You are choosing a design for a triplet spin centre that must be matched to a fixed microwave source. The target is $D/h=-3$ GHz, where $D=E(M=\pm1)-E(M=0)$. Varying surroundings move both excited states together, by up to 0.1 eV up or down relative to the reference triplet, and $D/h$ must stay within 0.2 GHz of the target.

The maps come from a second-order spin-orbit model with a single orbital excitation. It leads to one excited triplet, at $\Delta_T$, and one excited singlet, at $\Delta_S$. The coupling $\eta$ is the same everywhere on the maps and cannot be tuned. Direct spin-spin coupling is left out. The marked points are hypothetical designs, not known molecules.

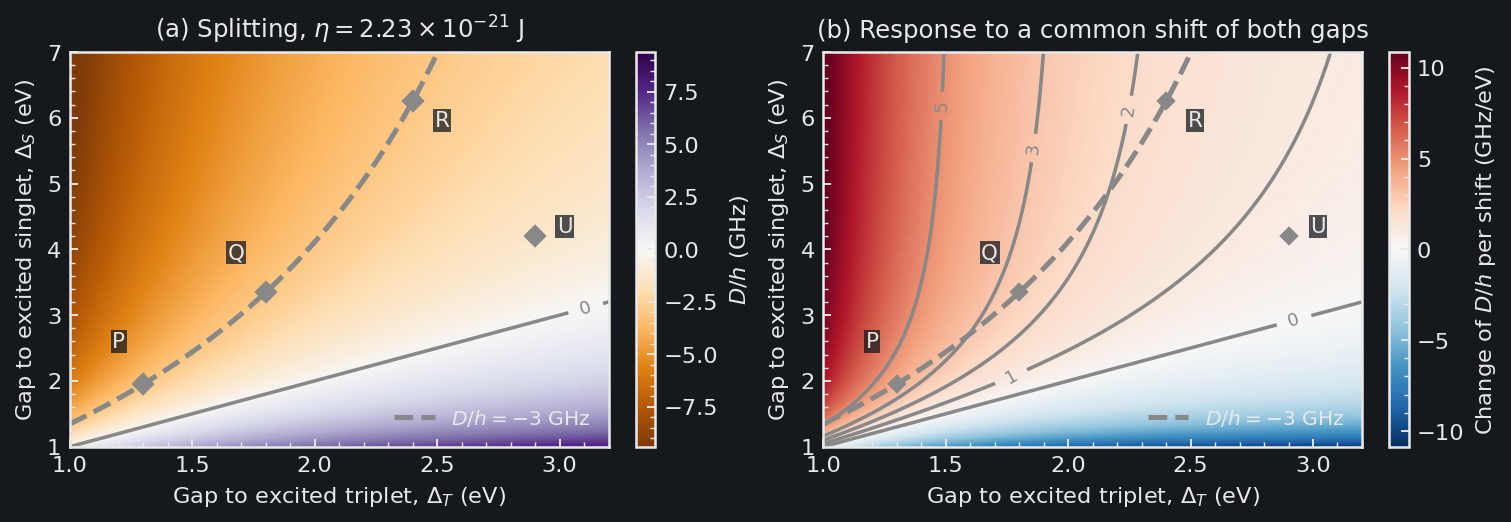

**Which design meets the specification?**

**A.** P, with the smallest difference between its two gaps

**B.** Q, with intermediate gaps

**C.** R, with the largest difference between its two gaps

**D.** U, with the largest triplet gap

**Answer: C.**

The tolerance sets a limit on the slope: 0.2 GHz over 0.1 eV is 2 GHz/eV. In panel (b), follow the dashed line upward from P and watch where it crosses the contour with that label. Only one of the marked designs on the dashed line lies beyond the crossing.

The reason is in the form of the splitting,

$$\frac{D}{h}=K\left(\frac1{\Delta_S}-\frac1{\Delta_T}\right),\qquad K=\frac{\eta^2}{4h}\approx 11.7\ \text{GHz eV}.$$

If both gaps grow by the same small amount $\delta$, then

$$\frac{1}{h}\frac{dD}{d\delta}=-\frac{D}{h}\left(\frac1{\Delta_T}+\frac1{\Delta_S}\right).$$

Once $D$ is fixed, the sum of the inverse gaps decides the sensitivity, and R has the smallest sum on the dashed line among the marked designs. The slope is only a local measure, so test the harder direction, with both gaps reduced by 0.1 eV. Reading R as (2.4, 6.25) eV gives $11.7\,(1/6.15-1/2.3)\approx-3.18$ GHz, still inside the tolerance.

**Why A fails.** P has the right splitting, and its similar gaps do make the singlet and triplet responses cancel in part. But both responses are large. With gaps of about 1.3 and 1.95 eV, the triplet term contributes $K/\Delta_T^2\approx6.9$ GHz/eV and the singlet term takes away $K/\Delta_S^2\approx3.1$ GHz/eV. The remaining 3.8 GHz/eV is nearly twice the limit. At R the singlet cancels much less, only about 0.3 GHz/eV, but the triplet term is itself just 2.0 GHz/eV. Having little to cancel works better here than cancelling a large response incompletely.

**Why B fails.** Q also has the right splitting, and it is steadier than P. In panel (b), however, it still lies on the wrong side of the deciding contour. A 0.1 eV shift moves its splitting by roughly a quarter of a gigahertz.

**Why D fails.** U has the weakest response of the four, but panel (a) places it well off the dashed line, on the side towards zero splitting. Its gaps of 2.9 and 4.2 eV give $D/h\approx-1.25$ GHz, far outside the tolerance before anything shifts.

Much of U's steadiness comes from that small splitting. To bring U to $-3$ GHz at the same gaps, $\eta^2$ would have to rise by a factor of 2.4. The slope would rise by the same factor, from about 0.73 to 1.75 GHz/eV, almost exactly the value at R. With a free choice of $\eta$, U and R would therefore be nearly equal candidates; with $\eta$ fixed, only R qualifies.